Silicon–nitrogen tetrahedra in a silicon-rich storage nitride

PROBLEM

The storage layer of a three-dimensional charge-trap memory is modelled as a hydrogen-free random network of composition SiNx with x = 1.2, that is SiN1.2.

Premises of the network
• Every Si atom has four single bonds, every N atom three. There are no dangling bonds.
• There are no N–N bonds.
• Bonding is random: the bond ends of the N atoms are attached to Si bond ends chosen uniformly at random. The Si bond ends left over are joined in pairs, again uniformly at random.
• The network is large: the number M of Si atoms goes to infinity at fixed x.

Data
• Mass density ρ = 2.9 g/cm³ (assumed).
• Atomic masses m(Si) = 28.085 amu, m(N) = 14.007 amu.
• One cell holds a ring of nitride with inner radius r = 35 nm, thickness t = 6 nm and height L = 25 nm.
• The cell stores 500 electrons.

Conventions
• v = number of N neighbours of a Si atom, from 0 to 4.
• N_Si = number of Si atoms per volume, n = number of Si–Si bonds per volume. Each bond is counted once.
• A Si–Si bond is called isolated if the six other bonds of its two atoms all lead to N.

Find
(a) the density n of Si–Si bonds;
(b) the share and the density of each of the five kinds of tetrahedra;
(c) the density of isolated Si–Si bonds, and their number per stored electron in one cell;
(d) the composition at which a Si atom has, on average, the most isolated bonds to its credit (isolated bonds divided by Si atoms);
(e) the composition that halves n at the same mass density, and what this does to the isolated bonds;
(f) the shares of tetrahedra if the same x came from separate regions of Si and Si₃N₄.

SOLUTION

(a) Bond counting

M silicon atoms have 4M bond ends. The xM nitrogen atoms have 3xM bond ends. Without N–N bonds, each of these takes up one Si bond end. The fraction of Si bond ends that lead to N is therefore

p = 3xM / 4M = 3x/4.

The remaining 4M(1 − p) ends belong to Si–Si bonds. Each such bond uses two ends, so there are 2M(1 − p) of them. Per volume:

n = 2 N_Si (1 − 3x/4).

A count of bonds cannot be negative, hence x ≤ 4/3. At x = 4/3 no Si–Si bond is left. Randomness has not been used so far.

Numbers:

p = 3 × 1.2 / 4 = 0.900

Mass per Si atom, with its share of nitrogen:
m(Si) + x m(N) = 44.89 amu = 7.455 × 10⁻²³ g

N_Si = ρ / [m(Si) + x m(N)]
= 2.9 g/cm³ / (7.455 × 10⁻²³ g)
= 3.89 × 10²² cm⁻³

n = 2 × 3.89 × 10²² cm⁻³ × (1 − 0.900)
= 7.78 × 10²¹ cm⁻³
= 7.78 nm⁻³

(b) Distribution of tetrahedra

Let B = 4Mp be the number of Si bond ends that lead to N, and A = 4M − B the number that lead to Si. Random bonding makes every choice of B ends out of 4M equally likely.

Pick one Si atom. Choose which v of its four ends lead to N: C(4,v) ways, where C(4,v) is the binomial coefficient. The other B − v nitrogen-bound ends lie among the 4M − 4 ends of the other atoms. So

P_M(v) = C(4,v) C(4M − 4, B − v) / C(4M, B).

Writing out the factorials gives

P_M(v) = C(4,v) × [B(B − 1)…, v factors] × [A(A − 1)…, 4 − v factors] / [4M(4M − 1)(4M − 2)(4M − 3)].

Numerator and denominator have four factors each. Divide every factor by 4M and let M → ∞. Each factor from B tends to p, each factor from A to 1 − p, each factor below to 1. The result is the binomial distribution for four trials:

P(v) = C(4,v) p^v (1 − p)^(4−v), p = 3x/4.

Bonds versus neighbours: v counts bonds to N. It also counts neighbours if no N atom is bonded twice to the same Si atom. Once one end of an N atom sits on a given Si atom, another end of that N atom falls on the same Si atom with probability 3/(4M − 1). This tends to zero, so the two counts agree in the large network.

Numbers for p = 0.900:

v | neighbours of Si | share P(v) | density N_Si P(v) in cm⁻³
0 | 4 Si | 0.0001 | 3.89 × 10¹⁸
1 | 3 Si, 1 N | 0.0036 | 1.40 × 10²⁰
2 | 2 Si, 2 N | 0.0486 | 1.89 × 10²¹
3 | 1 Si, 3 N | 0.2916 | 1.13 × 10²²
4 | 4 N | 0.6561 | 2.55 × 10²²

Check against (a): the mean of v is 4p, so a Si atom has on average 4 − 4p Si neighbours. Half of this, times N_Si, is 2 N_Si (1 − p) = n. The factor one half is there because each Si–Si bond is seen from both of its ends.

Consequence: a share 1 − p⁴ = 34.4 % of the Si atoms has at least one Si neighbour. Of these atoms, 84.8 % have exactly one.

(c) Isolated Si–Si bonds

Take two Si bond ends on different atoms that are joined to each other. There remain 4M − 2 ends, of which B lead to N, and every choice of these B is equally likely. The two atoms have six further ends. The probability that all six lead to N is

[B(B − 1)(B − 2)(B − 3)(B − 4)(B − 5)] / [(4M − 2)(4M − 3)(4M − 4)(4M − 5)(4M − 6)(4M − 7)] → p⁶ for M → ∞.

A left-over end is joined to an end of its own atom with probability at most 3/(4M − 1), which tends to zero. Such pairs therefore do not change the limit. The density of isolated bonds is

n_iso = n p⁶ = 2 N_Si (1 − p) p⁶.

Check by another route: an isolated bond joins two atoms with v = 3. The density of such atoms is 4 N_Si p³(1 − p). The one Si neighbour of such an atom has its other three bonds on N with probability p³. Each isolated bond is met twice in this way, so n_iso = ½ × 4 N_Si p³(1 − p) × p³, as before.

Numbers:

p⁶ = 0.531

n_iso = 7.78 × 10²¹ cm⁻³ × 0.531 = 4.13 × 10²¹ cm⁻³ = 4.13 nm⁻³

More than half of the Si–Si bonds are isolated.

Volume of the ring, from outer radius r + t and inner radius r:

V = π[(r + t)² − r²]L = π t(2r + t)L
= π × 6 nm × 76 nm × 25 nm
= 3.58 × 10⁴ nm³

Isolated bonds in the cell: n_iso V = 4.13 nm⁻³ × 3.58 × 10⁴ nm³ = 1.48 × 10⁵.

Per stored electron: 1.48 × 10⁵ / 500 = 296.

This is a ratio of two counts. It makes no statement about which site holds the electron.

(d) Composition with the most isolated bonds per Si atom

The number of isolated bonds divided by the number of Si atoms is

g(p) = n_iso / N_Si = 2(1 − p)p⁶.

Its derivative is

dg/dp = 12p⁵ − 14p⁶ = 2p⁵(6 − 7p).

This is positive for 0 < p < 6/7 and negative for p > 6/7. The maximum lies at p = 6/7, and with x = 4p/3 at

x = 8/7 = 1.143.

Below this x, added nitrogen raises the number of isolated bonds per Si atom; above this x, added nitrogen lowers that number. The given composition x = 1.2 lies above 8/7, and there g = 0.106, which is 93.8 % of the maximum 0.113.

The number of isolated bonds per Si atom rises to a maximum at x = 8/7 and then falls. It is plotted against the composition x together with the number of all Si–Si bonds per Si atom, 2(1 − p), which decreases along a straight line; both depend on x alone. Towards x = 4/3 the two curves draw together, because nearly all of the few remaining bonds are isolated.

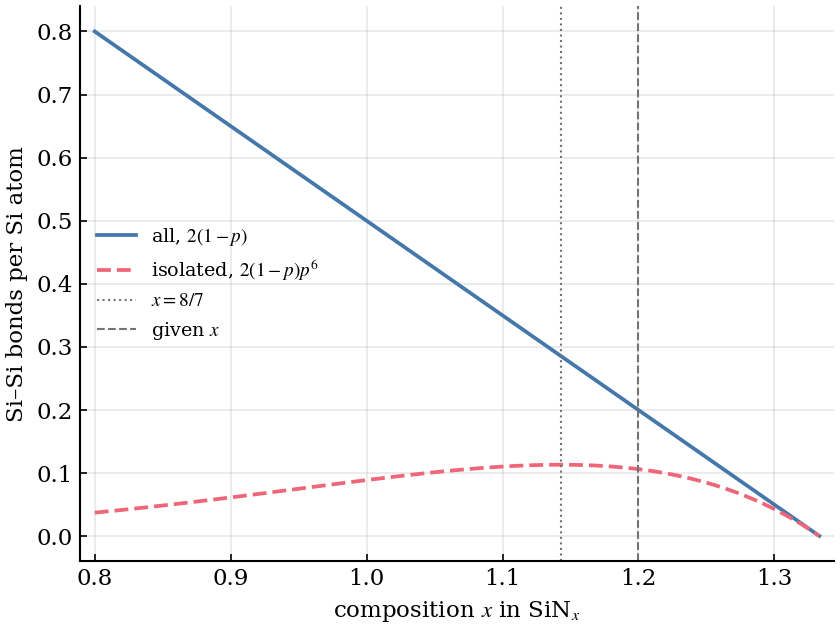

(e) Halving the Si–Si bond density

Let x′ be the new composition and n′ = n/2. At fixed ρ, N_Si changes with composition too:

n′ = 2ρ(1 − 3x′/4) / [m(Si) + x′ m(N)].

Set K = n′/(2ρ), a number of bonds per mass. Then

1 − 3x′/4 = K m(Si) + K m(N) x′,

x′ = [1 − K m(Si)] / [3/4 + K m(N)].

Numbers:

K = 3.89 × 10²¹ cm⁻³ / (2 × 2.9 g/cm³) = 6.71 × 10²⁰ g⁻¹

K m(Si) = 0.03128, K m(N) = 0.01560

x′ = (1 − 0.03128) / (3/4 + 0.01560) = 1.265

The new value lies between 1.2 and 4/3, as it must for fewer Si–Si bonds at a permitted composition. The bond fraction becomes p′ = 3x′/4 = 0.9490.

The isolated bonds scale as n p⁶, so

n′_iso / n_iso = ½ (p′/p)⁶ = ½ × (0.9490 / 0.900)⁶ = 0.687.

All Si–Si bonds fall to one half, but isolated ones fall less, since a larger part of the remaining bonds is isolated: p′⁶ = 0.730 instead of 0.531.

(f) Separate regions of Si and Si₃N₄

Let a share s of all Si atoms sit in Si₃N₄, the rest in pure Si. The regions are taken so large that atoms at their boundaries do not count. Si₃N₄ has 4/3 N atoms per Si atom, so

x = 4s/3, s = 3x/4 = p.

Every Si atom in Si₃N₄ has v = 4, every Si atom in pure Si has v = 0. Side by side:

v | random bonding | separate regions
0 | 0.0001 | 0.1000
1 | 0.0036 | 0
2 | 0.0486 | 0
3 | 0.2916 | 0
4 | 0.6561 | 0.9000

The pure Si contributes four bond ends per atom, hence 2 Si–Si bonds per atom, and n = 2 N_Si (1 − p) again. For equal N_Si and x, both structures have the same Si–Si bond density. They differ in the distribution of v: the separate regions contain no atom with v = 3 and therefore no isolated Si–Si bond.

RESULTS FOR THE MODEL NETWORK

n = 2 N_Si (1 − 3x/4) = 7.78 × 10²¹ cm⁻³
P(v) = C(4,v) p^v (1 − p)^(4−v) with p = 3x/4 = 0.900
n_iso = n p⁶ = 4.13 × 10²¹ cm⁻³, or 296 isolated bonds per stored electron
Most isolated bonds per Si atom at x = 8/7
Half the Si–Si bond density at x′ = 1.265

The densities and x′ follow from the network premises and the stated data. The absolute densities are proportional to the assumed ρ. The shares P(v) depend on x alone, and ρ cancels from x′ because K contains n′/ρ.